# Row orthogonality, the reduction formula and the irreducibility test

This guide proves three statements about characters of a finite group and then uses them to sort eight plane waves of a germanium crystal. At each **Predict** line, write down your own next step before you read on.

## 1. Premises and conventions

Let $\mathcal G$ be a finite group with $h$ elements $R$ and identity $E$. A representation assigns to each $R$ an invertible complex $d\times d$ matrix $D(R)$, with $d\ge 1$ finite, such that

$$D(R)D(S)=D(RS).$$

- The **character** is $\chi(R)=\operatorname{tr}D(R)$.
- Two representations are **equivalent** if one fixed invertible matrix $B$ gives $D'(R)=B\,D(R)\,B^{-1}$ for every $R$. The trace is cyclic, so equivalent representations have equal characters.
- A subspace is **invariant** if every $D(R)$ maps it into itself. A representation is **irreducible** (an irrep) if its sole invariant subspaces are $\{0\}$ and the whole space.
- The labels $a,b$ run over inequivalent irreps, one chosen from each equivalence class, with dimensions $d_a,d_b$.
- Conjugate elements form a class $k$ with $h_k$ members.

**Predict.** Why may we write $\chi(k)$ for a whole class instead of $\chi(R)$ for each element?

Because the trace is cyclic:

$$\operatorname{tr}D(SRS^{-1})=\operatorname{tr}\!\left[D(S)D(R)D(S)^{-1}\right]=\operatorname{tr}D(R).$$

The claims to be proved are

$$\sum_k h_k\,\chi_a(k)^*\chi_b(k)=h\,\delta_{ab},$$

$$n_a=\frac1h\sum_k h_k\,\chi_a(k)^*\chi(k),$$

$$\frac1h\sum_R|\chi(R)|^2=\sum_a n_a^2 ,$$

where $n_a$ is the number of times irrep $a$ occurs in the representation with character $\chi$. The last sum equals 1 if and only if that representation is irreducible.

## 2. Every representation can be made unitary

Form the matrix

$$M=\sum_R D(R)^\dagger D(R).$$

It is Hermitian. For $x\neq0$ we have $x^\dagger Mx=\sum_R|D(R)x|^2>0$, so $M$ is positive definite and has a positive definite square root $B=M^{1/2}$.

**Predict.** What happens to $M$ if you multiply it by $D(S)^\dagger$ on the left and $D(S)$ on the right?

$$D(S)^\dagger M D(S)=\sum_R D(RS)^\dagger D(RS)=M,$$

since $RS$ runs once through the group when $R$ does. Now set $U(R)=B\,D(R)\,B^{-1}$. Then

$$U(R)^\dagger U(R)=B^{-1}D(R)^\dagger M D(R)B^{-1}=B^{-1}MB^{-1}=1 .$$

So $D$ is equivalent to a unitary representation. From here on, the chosen irreps are unitary.

## 3. Every representation splits into irreps

Let $U$ be unitary with an invariant subspace $W$. Take $x\in W$ and $y$ orthogonal to $W$. Then

$$\langle x,U(R)y\rangle=\langle U(R^{-1})x,y\rangle=0,$$

because $U(R^{-1})x$ lies in $W$. The orthogonal complement of $W$ is therefore invariant too.

**Predict.** What form do the matrices take in a basis that first spans $W$ and then its complement?

They are block diagonal. If a block still has an invariant subspace other than $\{0\}$ and itself, split it again. Each split lowers the dimensions of the blocks, so the process ends with irreducible blocks. Let $n_a$ be the number of blocks equivalent to irrep $a$. Taking the trace gives

$$\chi(R)=\sum_a n_a\,\chi_a(R),\qquad n_a=0,1,2,\dots \tag{1}$$

The task is now to extract $n_a$ from $\chi$. For that we need an orthogonality relation.

## 4. Schur's lemma

Suppose a $d_a\times d_b$ matrix $X$ satisfies

$$D_a(R)X=XD_b(R)\quad\text{for all }R. \tag{2}$$

If $Xy=0$, then $XD_b(R)y=D_a(R)Xy=0$, so the kernel of $X$ is invariant under $D_b$. Likewise $D_a(R)Xy=X[D_b(R)y]$, so the image of $X$ is invariant under $D_a$.

**Predict.** Both representations are irreducible and $X\ne0$. What are the kernel and the image?

The kernel is $\{0\}$ and the image is the whole space. Thus $X$ is invertible and (2) makes the two irreps equivalent, which by our labelling means $a=b$. Hence $X=0$ for $a\neq b$.

For $a=b$, the complex matrix $X$ has an eigenvalue $\lambda$. The matrix $X-\lambda 1$ also satisfies (2), and its kernel is not $\{0\}$. By the argument above it cannot be nonzero, so $X=\lambda 1$. Together,

$$X=\lambda\,\delta_{ab}\,1. \tag{3}$$

## 5. Orthogonality of matrix elements

We now need a supply of matrices that satisfy (2). Take any $d_a\times d_b$ matrix $Y$ and average it over the group:

$$X=\sum_R D_a(R)\,Y\,D_b(R)^{-1}.$$

To check (2), multiply by $D_a(S)$ from the left:

$$D_a(S)X=\sum_R D_a(SR)\,Y\,D_b(SR)^{-1}D_b(S)=XD_b(S).$$

**Predict.** Equation (3) leaves $\lambda$ open for $a=b$. Which operation on $X$ fixes it?

The trace. On one side it is $\lambda d_a$. On the other, each of the $h$ terms contributes $\operatorname{tr}Y$. So $\lambda=(h/d_a)\operatorname{tr}Y$, and

$$\sum_R D_a(R)\,Y\,D_b(R)^{-1}=\frac{h}{d_a}\,\delta_{ab}\,(\operatorname{tr}Y)\,1, \tag{4}$$

where for $a\neq b$ the right-hand side means the zero matrix.

Choose $Y$ with a single entry 1 in row $j$, column $m$, and zeros elsewhere. For $a=b$ its trace is $\delta_{jm}$. The element $(i,n)$ of (4) is

$$\sum_R D_a(R)_{ij}\left[D_b(R)^{-1}\right]_{mn}=\frac{h}{d_a}\,\delta_{ab}\,\delta_{in}\,\delta_{jm}.$$

Unitarity gives $[D_b(R)^{-1}]_{mn}=D_b(R)_{nm}^*$, hence

$$\sum_R D_b(R)_{nm}^*\,D_a(R)_{ij}=\frac{h}{d_a}\,\delta_{ab}\,\delta_{in}\,\delta_{jm}. \tag{5}$$

## 6. Row orthogonality of characters

**Predict.** Which index choices turn the matrix elements in (5) into characters?

Set $j=i$ and $m=n$, then sum over $i$ and $n$:

$$\sum_R\chi_b(R)^*\chi_a(R)=\frac{h}{d_a}\,\delta_{ab}\sum_{i,n}\delta_{in}\delta_{in}=\frac{h}{d_a}\,\delta_{ab}\,d_a=h\,\delta_{ab}.$$

The factor $d_a$ cancels. Exchange the names $a$ and $b$, and collect the $h_k$ equal terms of each class:

$$\boxed{\;\sum_k h_k\,\chi_a(k)^*\chi_b(k)=h\,\delta_{ab}\;} \tag{6}$$

The rows of a character table are thus orthogonal when each column is weighted by its class size.

## 7. The reduction formula

**Predict.** Equation (1) expands $\chi$ in rows that are orthogonal by (6). How do you isolate one coefficient?

Multiply (1) by $\chi_a(R)^*$, sum over the group and use (6):

$$\sum_R\chi_a(R)^*\chi(R)=\sum_b n_b\sum_R\chi_a(R)^*\chi_b(R)=h\,n_a .$$

Therefore

$$\boxed{\;n_a=\frac1h\sum_k h_k\,\chi_a(k)^*\chi(k)\;} \tag{7}$$

The right-hand side contains no trace of how the blocks were found. Every complete splitting of the same representation therefore gives the same numbers $n_a$.

## 8. The irreducibility test

Insert (1) twice into the sum of $|\chi(R)|^2$:

$$\frac1h\sum_R|\chi(R)|^2=\sum_{a,b}n_an_b\,\frac1h\sum_R\chi_a(R)^*\chi_b(R),$$

and (6) reduces this to

$$\boxed{\;\frac1h\sum_R|\chi(R)|^2=\sum_a n_a^2\;} \tag{8}$$

**Predict.** The $n_a$ are non-negative integers. When is the sum of their squares 1?

When one of them is 1 and the others vanish. The representation then consists of one irreducible block. Conversely, an irrep has one $n_a=1$ and no other block, so (8) gives 1. This proves the test in both directions.

## 9. Illustration: eight {111} plane waves at Γ in germanium

### The representation

Take germanium in the diamond structure with cube edge $L$, atoms at the origin and at $\boldsymbol\tau=\tfrac L4(1,1,1)$, and their translates by the face-centred cubic lattice. Spin is left out. The eight waves are

$$\varphi_{\mathbf G}(\mathbf r)=e^{i\mathbf G\cdot\mathbf r},\qquad \mathbf G=\frac{2\pi}{L}(\pm1,\pm1,\pm1).$$

A space-group operation sends $\mathbf r$ to $R\mathbf r+\mathbf s$. Its point part $R$ belongs to $O_h$, with $h=$ 48 elements. Up to a lattice vector, $\mathbf s=\mathbf t_R$, where $\mathbf t_R=0$ for $R$ in the subgroup $T_d$ and $\mathbf t_R=\boldsymbol\tau$ for the other half of $O_h$.

An operation $g$ acts on functions by $(g\varphi)(\mathbf r)=\varphi(g^{-1}\mathbf r)$. With $g^{-1}\mathbf r=R^{-1}(\mathbf r-\mathbf s)$ this gives

$$g\,\varphi_{\mathbf G}=e^{-i(R\mathbf G)\cdot\mathbf s}\,\varphi_{R\mathbf G}. \tag{9}$$

A lattice vector changes the exponent by a multiple of $2\pi i$, so the matrix depends on $R$ alone. Two operations in succession have point part $RS$, and operations with the same point part differ by a lattice vector. Hence $D(R)D(S)=D(RS)$: the eight waves carry a representation of $O_h$, even though half of the operations include the shift $\boldsymbol\tau$.

### Its character

**Predict.** Which waves contribute to the trace of $D(R)$?

Those with $R\mathbf G=\mathbf G$, each with its phase:

$$\chi(R)=\sum_{\mathbf G:\,R\mathbf G=\mathbf G}e^{-i\mathbf G\cdot\mathbf t_R}.$$

- $E$ keeps all eight vectors: $\chi=8$.
- A threefold rotation keeps the two vectors along its axis: $\chi=2$.
- A diagonal mirror $\sigma_d$, such as $x\leftrightarrow y$, keeps the four vectors with $G_x=G_y$: $\chi=4$.
- The rotations $C_4$ and $C_2$ have axes along cube edges, and $C_2'$ has its axis along a face diagonal. They keep none of the eight.
- The inversion $i$ and the rotoreflections $S_4$, $S_6$ keep no nonzero vector. The mirror $\sigma_h$ reverses one component of each $\mathbf G$. All these characters vanish.

The operations with nonzero character lie in $T_d$, where $\mathbf t_R=0$, so their phases equal 1.

### The reduction

The character table of the rotation group $O$ is

| | $E$ | $8C_3$ | $6C_2'$ | $6C_4$ | $3C_2$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | −1 | −1 | 1 |
| $E$ | 2 | −1 | 0 | 0 | 2 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | 1 | −1 | −1 |

In $O_h$ each row yields an even irrep ($g$) with $\chi(iR)=\chi(R)$ and an odd one ($u$) with $\chi(iR)=-\chi(R)$. The products of $i$ with the five classes, in the order of the columns, are $i$, $8S_6$, $6\sigma_d$, $6S_4$ and $3\sigma_h$.

Three classes contribute to (7):

$$n_a=\frac1h\left[8\,\chi_a(E)+8\cdot2\,\chi_a(C_3)+6\cdot4\,\chi_a(\sigma_d)\right].$$

**Predict.** Find $n_a$ for $A_{2u}$ and for $T_{1g}$. Remember that $\sigma_d=iC_2'$.

For $A_{2u}$ the three characters are 1, 1, 1, so the bracket is 48 and $n=1$. For $T_{1g}$ they are 3, 0, −1, so the bracket is 0 and $n=0$. The same calculation for the other rows gives

$$\chi=\chi_{A_{1g}}+\chi_{A_{2u}}+\chi_{T_{2g}}+\chi_{T_{1u}} .$$

The dimensions add up to $1+1+3+3=8$, so no constituent is missing. Test (8) agrees: $8^2+8\cdot2^2+6\cdot4^2=$ 192, and division by $h$ gives 4, the sum of four squares $1^2$.

### Energies in a model crystal potential

Now let a real potential $V(\mathbf r)=\sum_{\mathbf K}V_{\mathbf K}e^{i\mathbf K\cdot\mathbf r}$ with the full space-group symmetry act within these eight waves. They share the same kinetic energy. Measure energies from that value plus $V_0$. The matrix element from $\mathbf G$ to $\mathbf G'$ is $V_{\mathbf G'-\mathbf G}$, and by (9) invariance of $V$ requires

$$V_{R\mathbf K}=V_{\mathbf K}\,e^{-i(R\mathbf K)\cdot\mathbf t_R}.$$

Sort the couplings by how many components of $\mathbf G$ are reversed.

1. **One component.** For $\mathbf K=\tfrac{2\pi}L(2,0,0)$, the rotation $C_4$ about $x$ keeps $\mathbf K$ and carries the phase $e^{-i\pi}=-1$. So $V_{\mathbf K}=-V_{\mathbf K}=0$, and symmetry gives the same for the other vectors of this type.
2. **Two components.** For vectors of type $(2,2,0)$ every phase is 1. All twelve coefficients equal one number $w$, which is real because $V_{-\mathbf K}=V_{\mathbf K}^*$.
3. **Three components.** For type $(2,2,2)$ the inversion gives $V_{-\mathbf K}=-V_{\mathbf K}$, so reality makes the coefficient imaginary. It is $iv$ when the product of the three signs in $\mathbf K$ is positive and $-iv$ when it is negative, with $v$ real.

By (9), $D(i)$ sends $\varphi_{\mathbf G}$ to $e^{i\mathbf G\cdot\boldsymbol\tau}\varphi_{-\mathbf G}$. The factor is $-i$ for a positive sign product of $\mathbf G$ and $+i$ for a negative one. The third coupling is therefore $v\,D(i)$, and

$$H=w\,N+v\,D(i),$$

where $N$ joins each wave with the three waves obtained by reversing two components.

**Predict.** What are the eigenvalues of $N$?

The waves fall into two sets of four, by sign product. On each set $N$ is the all-ones matrix minus the unit matrix, with eigenvalues 3 (once) and −1 (three times). $D(i)$ commutes with $N$, squares to 1 and exchanges the two sets. It thus has zero trace in each eigenspace of $N$, which splits it equally into even and odd states.

These four subspaces are invariant under $O_h$: $N$ is itself an invariant Hamiltonian ($w=1$, $v=0$), and $i$ commutes with every $R$. Dimension and parity then match them one to one with the four irreps found by (7).

Assume the model values $w=$ 0.4 eV and $v=$ 0.1 eV. The levels are

| Irrep | Degeneracy | Energy | Value in eV |
|---|---|---|---|
| $A_{1g}$ | 1 | $3w+v$ | 1.30 |
| $A_{2u}$ | 1 | $3w-v$ | 1.10 |
| $T_{2g}$ | 3 | $-w+v$ | -0.30 |
| $T_{1u}$ | 3 | $-w-v$ | -0.50 |

The energies belong to the model potential. The decomposition into two singlets and two triplets follows from the characters and holds for any values of $w$ and $v$.

How do the four levels move when the coupling $v$ changes? The plot shows their energies against $v$ with $w=$ 0.4 eV held fixed. At $v=0$ the two singlets coincide and so do the two triplets; each pair then separates linearly, and $A_{2u}$ and $T_{2g}$ cross at $v=2w=$ 0.8 eV, where the order of the levels changes.

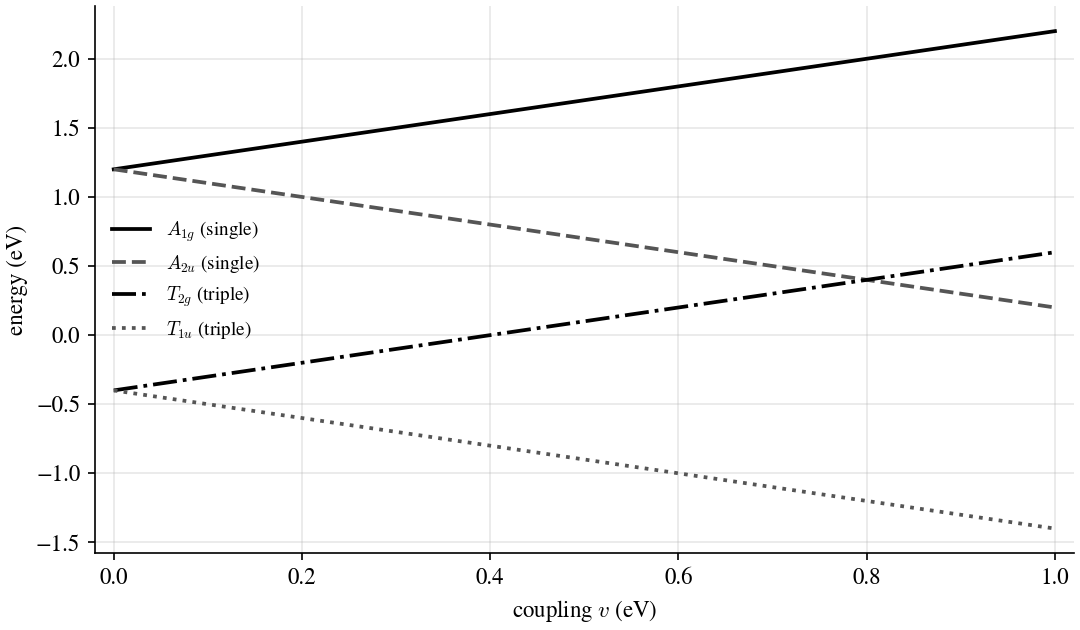

